Conventions for all notes. The elastic energy per volume is (λ/2)(tr ε)² + μ ε_ij ε_ij, with summation over repeated indexes, μ > 0 and bulk modulus K = λ + 2μ/3 > 0. The defect is a dilatation centre P δ_ij of fixed strength P; positive P pushes outward. It adds −P⟨∇·u⟩ to the energy, where ⟨ ⟩ is the mean over a small ball of radius a < R around the centre. This smearing keeps every energy finite, and a will drop out of all differences. E_c, E_f and E_∞ are the least energies for a ball of radius R with clamped surface (u = 0), for the same ball with free surface, and for the infinite medium. All are counted from the undeformed state.

PROBLEM 1. On the phrase "the boundaries bracket the energy"

Show that E_f ≤ E_∞ ≤ E_c without solving for any field.

Solution. Take a displacement of the clamped ball and continue it by zero outside. It stays continuous, costs no energy outside, and is therefore a trial field of the infinite medium with the same energy. The infinite medium has at least these trial fields, so E_∞ ≤ E_c.

Now take any field of the infinite medium and cut it off at R. What remains is a trial field of the free ball. The part thrown away had an elastic energy of zero or more, and the source lies inside the ball. The energy has not risen, so E_f ≤ E_∞.

The premises were a source inside the ball and a non-negative elastic energy density outside it.

PROBLEM 2. On the factor ½ and the field 1/r²

Find the field in the infinite medium, and show that the least energy is −½P⟨∇·u⟩ for each of the three boundaries.

Solution. At the minimum the energy is stationary: for every admissible v,

∫ σ_ij(u) ∂_j v_i dV = P⟨∇·v⟩.

Choose v = u, which is admissible in all three cases. The left side is then twice the elastic energy, so the elastic energy is ½P⟨∇·u⟩. Adding the source term −P⟨∇·u⟩ leaves

E = −½P⟨∇·u⟩.

For the field, the divergence theorem turns P⟨∇·v⟩ into an outward pressure p = 3P/(4πa³) on the surface r = a. Away from that surface a radial field obeys (λ + 2μ)∇(∇·u) = 0, so u_r = αr + β/r². Finiteness at the centre leaves αr inside; finite energy at large r leaves C/r² outside. Continuity gives α = C/a³.

The radial stresses at r = a are 3KC/a³ inside and −4μC/a³ outside. Force balance requires their difference to equal p:

3(K + 4μ/3)C/a³ = 3P/(4πa³).

Since K + 4μ/3 = λ + 2μ,

C = P/[4π(λ + 2μ)].

The energy is a non-negative quadratic form plus a linear term, so this stationary field is a minimiser.

PROBLEM 3. On the two signs and the two prefactors

Find E_c − E_∞ and E_f − E_∞ for the ball.

Solution. Add a uniform dilatation Ar to the infinite-medium field. It satisfies the balance equation without a source, so A is free to meet the condition at R. It changes ⟨∇·u⟩ by three times A, whatever a is, and by Problem 2 the energy changes by −(3/2)PA.

Clamped: C/R² + AR = 0, so A = −C/R³ and

E_c − E_∞ = +3P²/[8π(λ + 2μ)R³].

Free: the radial stress must vanish, −4μC/R³ + 3KA = 0, so A = 4μC/(3KR³) and

E_f − E_∞ = −μP²/[2πK(λ + 2μ)R³].

The clamped surface holds back the dilatation, and the free one lets it grow. P enters squared, so a centre that pulls inward gives the same signs. Subtracting the two lines and using K + 4μ/3 = λ + 2μ gives the width of the bracket,

E_c − E_f = 3P²/(8πKR³),

from which μ has dropped out.

PROBLEM 4. On "geometry error R^(−d/2), energy error R^(−d)"

Let E now be a possibly nonlinear energy in d ≥ 2 dimensions, with equilibrium ū. Write ‖v‖² = ∫|∇v|² dV. Assume:

(i) |∇ū| ≤ c r^(−d) and |ū| ≤ c r^(1−d) for r ≥ R/2;
(ii) in a convex set of fields around ū, the second variation of E along v lies between m‖v‖² and M‖v‖², with m > 0;
(iii) u_R minimises E among the fields of this set that vanish for r ≥ R, and the set contains the trial field w built below.

Bound both errors.

Solution. Take a cutoff η that is 1 for r < R/2, 0 for r > R, and has |∇η| ≤ 2/R. Set w = ηū. Between R/2 and R the product rule gives

|∇(w − ū)| ≤ c r^(−d) + (2/R) c r^(1−d) ≤ 3c r^(−d),

because r ≤ R. Beyond R the bound c r^(−d) holds. With S_d the surface of the unit sphere (S_2 = 2π, S_3 = 4π), integration from R/2 outward gives

‖w − ū‖² ≤ 9c² S_d 2^d/(d R^d).

The first variation vanishes at ū, so (ii) yields a chain:

(m/2)‖u_R − ū‖² ≤ E(u_R) − E(ū) ≤ E(w) − E(ū) ≤ (M/2)‖w − ū‖².

The middle step is (iii). The energy error is therefore at most of order R^(−d). The geometry error is at most of order R^(−d/2), because its square is what the chain bounds.

On a lattice, replace gradients by differences across bonds and the integral by a sum over bonds. The product rule becomes

η(x′)ū(x′) − η(x)ū(x) = η(x′)[ū(x′) − ū(x)] + ū(x)[η(x′) − η(x)].

For R of at least four bond lengths, every bond that contributes lies beyond R/4. The sum of r^(−2d) over such bonds is again of order R^(−d), so the powers stay and the constants change.

PROBLEM 5. On the flat case: a vacancy in graphene

A vacancy sits at the centre of a disc of radius R in a sheet that is kept flat. Its relaxed structure is taken to be threefold symmetric. Model the sheet as linear and isotropic, with moduli per area λ = 3 eV/Å² and μ = 9 eV/Å² and a source strength P = 10 eV, all three assumed. Find both errors and remove them.

Solution. First, the source is isotropic. A symmetric 2×2 tensor that is unchanged by a rotation through 2π/3 equals its average over the three rotations, and that average is half its trace times the unit matrix. So P δ_ij is the general form here.

Next, repeat Problems 2 and 3 in the plane, with the mean ⟨ ⟩ now over a small disc and K = λ + μ. The outer field is C/r. The pressure on the rim r = a is P/(πa²), and the radial stresses there are 2KC/a² inside and −2μC/a² outside. Balance gives

C = P/[2π(λ + 2μ)].

The added dilatation Ar changes ⟨∇·u⟩ by twice A and the energy by −PA. The clamped edge requires A = −C/R², the free edge A = μC/(KR²). Hence

E_c − E_∞ = P²/[2π(λ + 2μ)R²],
E_f − E_∞ = −μP²/[2πK(λ + 2μ)R²].

The energy of the broken bonds is, in this model, the same constant for all three boundaries, so these are also the errors of the formation energy. For the model sheet:

R (nm) | clamped error (meV) | free error (meV)
1 | 7.58 | −5.68
2 | 1.89 | −1.42

Doubling R divides both errors by four, which is R^(−d) with d = 2. A clamped error of 1 meV needs R = |P|/√[2π(λ + 2μ) × error] = 2.75 nm.

The clamped error falls towards zero from above as the disc grows, while the free error approaches it from below and is the smaller in size at every radius. Both are plotted against R for the model sheet, with λ = 3 eV/Å², μ = 9 eV/Å² and P = 10 eV held fixed.

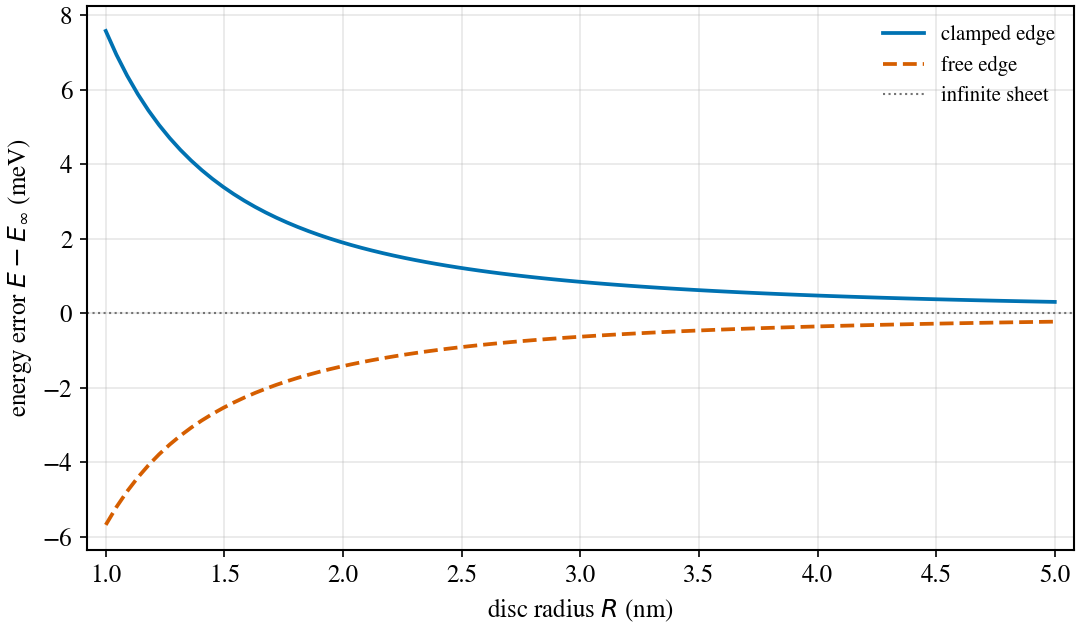

The geometry error follows from the same formula. Let ‖v‖_E² be twice the elastic energy of v. The energy is quadratic and stationary at the infinite-sheet field u, so E_c − E_∞ = ½‖u_R − u‖_E². The two pieces can be seen separately: the dilatation Ar inside the disc stores 2πKC²/R², and the missing tail outside stores 2πμC²/R². Their sum is 2π(λ + 2μ)C²/R², the clamped error found above. Thus ‖u_R − u‖_E is proportional to 1/R, which is R^(−d/2), and it halves when R doubles.

Finally, the two errors stand in the ratio −μ/K, free to clamped. A weighted mean of two calculations with the same R and P therefore cancels them:

E_∞ = [μE_c + (λ + μ)E_f]/(λ + 2μ).

For the assumed moduli the clamped energy carries the weight 0.429 and the free energy the weight 0.571. Within the linear isotropic model, two finite discs thus give the vacancy energy of the infinite sheet, and P need not be known.